# Can I reuse the Löwdin parameters of H₂ in an equally spaced hydrogen chain?

## Question

I have an extended Hückel model with one real, normalised 1s orbital per hydrogen atom. The Hamiltonian matrix $H$ has $\alpha$ on the diagonal and $\beta$ between nearest neighbours. The overlap matrix $S$ has 1 on the diagonal and $s$ between nearest neighbours. All more distant elements of both matrices are set to zero.

My assumed model parameters are $\alpha$ = −13.6 eV, the constant $K$ = 1.75 in $\beta=K\alpha s$, and the exponent $\zeta$ = 1.2 of the orbital $e^{-\zeta r/a_0}$, where $a_0$ is the Bohr radius. Two such orbitals a distance $d$ apart have the overlap

$$s=e^{-\rho}\left(1+\rho+\tfrac13\rho^2\right),\qquad \rho=\zeta d/a_0 .$$

I want an orthogonal model of an infinite straight chain with equal spacings $d$ = 1.6 Å and one electron per atom. Can I form $S^{-1/2}HS^{-1/2}$ once, for two sites, and use the resulting on-site energy and hopping for every atom and bond of the chain? The quantity I need is the energy per atom that the chain gains over isolated pairs with the same bond length.

## Answer

No. The orthogonalised parameters depend on how many neighbours an atom has, and the pair has one where the chain has two. Below I carry out your proposal, which gives a **wrong** result, and then locate the error and repair it.

### Conventions

The energy is the sum of the occupied one-electron levels, with two electrons per level and no further term, so an isolated atom has the energy $\alpha$. The chain is a ring of $N$ sites with $N\to\infty$, and a Bloch state of wave number $k$ has coefficients $e^{in\theta}$ on site $n$, with $\theta=kd$.

Let $I$ be the unit matrix and $A$ the adjacency matrix, with $A_{ij}=1$ for nearest neighbours and 0 otherwise. With the abbreviation $g=\beta-\alpha s$, both the pair and the chain are described by

$$S=I+sA,\qquad H=\alpha S+gA. \tag{1}$$

On the ring, $A$ has the eigenvalues $2\cos\theta$. I take $0<s<1/2$, which makes $S$ positive definite, and $g<0$. Your parameters give $s$ = 0.239, $\beta$ = −5.70 eV and $g$ = −2.44 eV, and so meet both conditions. The Löwdin Hamiltonian is $H'=S^{-1/2}HS^{-1/2}$, with the positive square root.

### The wrong attempt

**Step 1: orthogonalise the pair.** The vectors $(1,\pm1)/\sqrt2$ are eigenvectors of $S$ with eigenvalues $1\pm s$, and of $H$ with eigenvalues $\alpha\pm\beta$. Hence $H'$ has the eigenvalues $(\alpha\pm\beta)/(1\pm s)$. Their half sum is its diagonal element and their half difference is its off-diagonal element:

$$\alpha'=\frac{\alpha-\beta s}{1-s^2}=\alpha-\frac{gs}{1-s^2},\qquad \beta'=\frac{\beta-\alpha s}{1-s^2}=\frac{g}{1-s^2}. \tag{2}$$

Both electrons occupy the lower level, so the energy per atom is

$$E_{\rm pair}=\alpha'+\beta'=\alpha+\frac{g}{1+s}. \tag{3}$$

**Step 2: transfer the parameters.** The chain consists of the same atoms at the same distance, so give each site the energy $\alpha'$ and each bond the hopping $\beta'$. The subscript w marks this and everything that follows from it as wrong:

$$H'_{\rm w}=\alpha' I+\beta' A. \tag{4}$$

**Step 3: fill the band.** The band is $\varepsilon_{\rm w}(\theta)=\alpha'+2\beta'\cos\theta$. Since $\beta'<0$, the occupied states are those with $|\theta|<\pi/2$, and the energy per atom is

$$E_{\rm w}=\frac1\pi\int_{-\pi/2}^{\pi/2}\varepsilon_{\rm w}\,d\theta=\alpha'+\frac4\pi\beta'. \tag{5}$$

**Step 4: subtract.** The on-site energy cancels between (3) and (5), leaving the gain

$$\Delta_{\rm w}=E_{\rm pair}-E_{\rm w}=\left(\frac4\pi-1\right)\frac{|g|}{1-s^2}. \tag{6}$$

This is 0.708 eV per atom, **which is the wrong answer**.

### The symptom

Orthogonalisation is a change of basis. If $Hc=\varepsilon Sc$, then $S^{1/2}c$ is an eigenvector of $H'$ with the same $\varepsilon$. A correct orthogonal model therefore reproduces every level of the original one, and two levels of the chain can be found by inspection.

**The nonbonding level has moved.** Take $N$ divisible by 4 and the coefficients $c=(1,0,-1,0,\dots)$, a combination of the states $\theta=\pm\pi/2$. The two neighbours of each site carry coefficients that sum to zero, so $Ac=0$. By (1), $Sc=c$ and $Hc=\alpha c$: the level lies at $\alpha$ for every allowed $s$. The attempt puts it at $\varepsilon_{\rm w}(\pi/2)=\alpha'$, too high by 0.621 eV.

**The band reaches below the variational minimum.** For any nonzero vector $c$, equation (1) gives

$$\frac{c^\dagger Hc}{c^\dagger Sc}=\alpha+\frac{gx}{1+sx},\qquad x=\frac{c^\dagger Ac}{c^\dagger c}\in[-2,2].$$

The derivative with respect to $x$ is $g/(1+sx)^2<0$. The lowest energy available in this basis is thus $\alpha+2g/(1+2s)$, reached at $x=2$ by equal coefficients on all sites. Yet

$$\varepsilon_{\rm w}(0)-\left(\alpha+\frac{2g}{1+2s}\right)=\frac{3gs}{(1-s^2)(1+2s)}<0 .$$

The attempt has a state 1.26 eV below the lowest energy that any combination of the orbitals can have. No change of basis can produce such a state.

### The faulty line

Step 1 is correct for the pair, and steps 3 and 4 follow from step 2. The fault is equation (4).

By (1), $H$ and $S$ are both functions of $A$, so they commute and $H'=S^{-1}H$. For any arrangement of equal bonds with positive definite $S$,

$$H'=\alpha I+gA\,(I+sA)^{-1}. \tag{7}$$

For the pair, $A^2=I$. Then $(I+sA)^{-1}=(I-sA)/(1-s^2)$, and (7) collapses to $\alpha'I+\beta'A$. Equation (4) carries this collapsed form over to a matrix whose square is not $I$. Subtracting (7) from (4) over a common denominator gives

$$H'_{\rm w}-H'=\frac{gs}{1-s^2}\,(A^2-I)\,(I+sA)^{-1}. \tag{8}$$

The diagonal element $(A^2)_{ii}$ counts the two-step walks from site $i$ back to itself, so it equals the coordination number $z_i$. The difference (8) can therefore vanish only if every site has $z_i=1$, that is, if the system consists of isolated pairs.

The same dependence appears in the orbitals. Expanding $S^{-1/2}=I-\tfrac12sA+O(s^2)$ turns the atomic orbital $\phi_i$ into

$$\phi_i'=\phi_i-\frac s2\sum_j A_{ij}\phi_j+O(s^2).$$

The orthogonalised orbital has one negative tail in the pair and two in the chain. Step 2 assigned the same matrix elements to different functions.

### The mended derivation

The quantities that the model holds fixed between pair and chain are $\alpha$, $\beta$ and $s$. One must build $H$ and $S$ for the chain first and orthogonalise afterwards.

**Leading order.** All expansions here are in powers of $s$ at fixed $g$. Since $2s<1$, the geometric series for (7) converges:

$$H'=\alpha I+gA-gsA^2+gs^2A^3-\dots$$

In the chain, $A^2$ has 2 on the diagonal and 1 between second neighbours, and $A^3$ connects sites an odd number of steps apart. Writing $t_n$ for the element of $H'$ between sites $n$ steps apart, we get

$$t_0=\alpha-2gs+O(gs^3),\qquad t_1=g+O(gs^2),\qquad t_2=-gs+O(gs^3). \tag{9}$$

Each neighbour raises the on-site energy by $-gs>0$. The attempt includes this shift once where the chain needs it twice. It also omits the second-neighbour hopping, which is of the same order and is induced although $H$ and $S$ have no second-neighbour elements.

**All orders.** On a Bloch state, (7) gives the band

$$\varepsilon(\theta)=\alpha+\frac{2g\cos\theta}{1+2s\cos\theta}=\alpha+\frac gs\left(1-\frac1{1+2s\cos\theta}\right). \tag{10}$$

The $t_n$ are its Fourier coefficients, $\varepsilon=t_0+2\sum_{n\ge1}t_n\cos n\theta$. To find them, define

$$w=\sqrt{1-4s^2},\qquad \lambda=\frac{1-w}{2s},$$

so that $0<\lambda<1$, $s(1+\lambda^2)=\lambda$ and $s(1-\lambda^2)=w\lambda$. The denominator then factorises as $1+2s\cos\theta=(s/\lambda)(1+\lambda e^{i\theta})(1+\lambda e^{-i\theta})$. Multiplying the geometric series for the reciprocals of the two brackets gives

$$\frac1{1+2s\cos\theta}=\frac1w\left[1+2\sum_{n\ge1}(-\lambda)^n\cos n\theta\right].$$

Comparison with (10) yields

$$t_0=\alpha+\frac gs\left(1-\frac1w\right),\qquad t_n=-\frac{g}{sw}(-\lambda)^n\quad(n\ge1). \tag{11}$$

With $1/w=1+2s^2+O(s^4)$ and $\lambda=s+O(s^3)$, these reduce to (9). The hoppings alternate in sign and shrink by the factor $\lambda$ = 0.255 per step at your spacing.

Both symptoms are gone: (10) gives $\varepsilon(\pi/2)=\alpha$ and $\varepsilon(0)=\alpha+2g/(1+2s)$. The truncated set (9) already restores the nonbonding level, because $t_0-2t_2=\alpha$ at that order.

The transferred band $\varepsilon_{\rm w}(\theta)$ dips 1.26 eV below the variational minimum at $\theta=0$ and passes 0.621 eV above $\alpha$ at $\theta=\pi/2$, while the correct band (10) meets both marks and rises much higher towards $\theta=\pi$. Both are plotted against $\theta/\pi$ for your parameters at $d$ = 1.6 Å, where $s$ = 0.239. They agree only at $\theta=\pi/3$ and $2\pi/3$, where the eigenvalue of $A^2$ is 1, as in the pair, and the difference (8) vanishes.

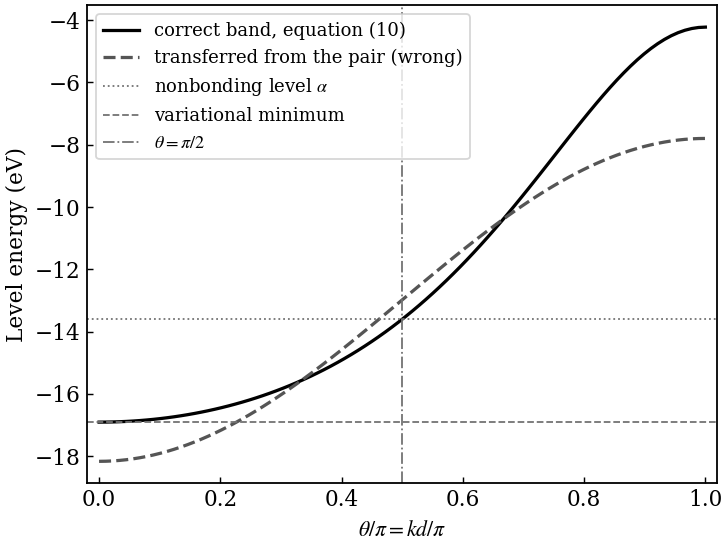

**The energy.** The band rises monotonically with $|\theta|$ up to $\pi$, so the occupied states are again those with $|\theta|<\pi/2$, and the Fermi level is $\alpha$. The substitution $u=\tan(\theta/2)$ gives

$$\int_0^{\pi/2}\frac{d\theta}{1+2s\cos\theta}=\int_0^1\frac{2\,du}{1+2s+(1-2s)u^2}=\frac{\arccos 2s}{w}.$$

Averaging (10) over the occupied states, as in (5), we obtain

$$E_{\rm chain}=\alpha+\frac gs\left(1-\frac{2\arccos 2s}{\pi w}\right),\qquad \Delta=E_{\rm pair}-E_{\rm chain}. \tag{12}$$

The model's correct gain is $\Delta$ = **0.304 eV per atom**.

### The size of the error

All entries below are in eV and belong to the model with the assumed parameters at $d$ = 1.6 Å.

| Quantity | Transferred from the pair (wrong) | Orthogonalised in the chain |
|---|---|---|
| On-site energy | -12.98 | -12.18 |
| Nearest-neighbour hopping | -2.59 | -2.96 |
| Second-neighbour hopping | 0 | 0.76 |
| Third-neighbour hopping | 0 | -0.19 |
| Band bottom | -18.16 | -16.90 |
| Fermi level | -12.98 | -13.60 |
| Band top | -7.80 | -4.22 |
| Binding per atom, $\alpha-E$ | 2.679 | 2.275 |
| Gain over pairs, per atom | 0.708 | 0.304 |

The attempt overbinds the chain by 0.404 eV per atom. That is 18 percent of the correct binding energy, and it makes the gain over pairs too large by a factor of 2.33.

To trace this error to the parameters, integrate the Fourier series term by term over the occupied states. Every even hopping drops out, because $\sin(n\pi/2)=0$ for even $n$:

$$E_{\rm chain}=t_0+\frac4\pi\left(t_1-\frac{t_3}3+\frac{t_5}5-\dots\right).$$

In $E_{\rm w}-E_{\rm chain}$, the wrong on-site energy contributes -0.799 eV, the wrong nearest-neighbour hopping 0.474 eV, and the omitted odd hoppings together -0.079 eV. The on-site term is the largest, and the hopping term partly offsets it.

Expanding (5) and (12) shows how the error scales:

$$E_{\rm w}-E_{\rm chain}=gs-\frac{20}{3\pi}gs^2+O(gs^3).$$

The leading term is the on-site shift from the neighbour that was left out. The gain itself is $\Delta=|g|\,[4/\pi-1-s+O(s^2)]$, so

$$\frac{\Delta_{\rm w}}{\Delta}=1+\frac{\pi}{4-\pi}\,s+O(s^2).$$

To first order, the relative error of the gain is therefore 3.66 times the overlap. The full expressions (6) and (12) give the following values, with chain and pairs compared at the same spacing in each row.

| $d$ (Å) | $s$ | $\Delta_{\rm w}$ (eV, wrong) | $\Delta$ (eV) | $\Delta_{\rm w}/\Delta$ |
|---|---|---|---|---|
| 1.4 | 0.315 | 0.975 | 0.321 | 3.03 |
| 1.6 | 0.239 | 0.708 | 0.304 | 2.33 |
| 2.0 | 0.133 | 0.377 | 0.235 | 1.60 |
| 2.5 | 0.060 | 0.168 | 0.135 | 1.24 |

The ratio falls as the spacing grows, but at the widest spacing listed the transferred parameters still overestimate the gain by more than a fifth.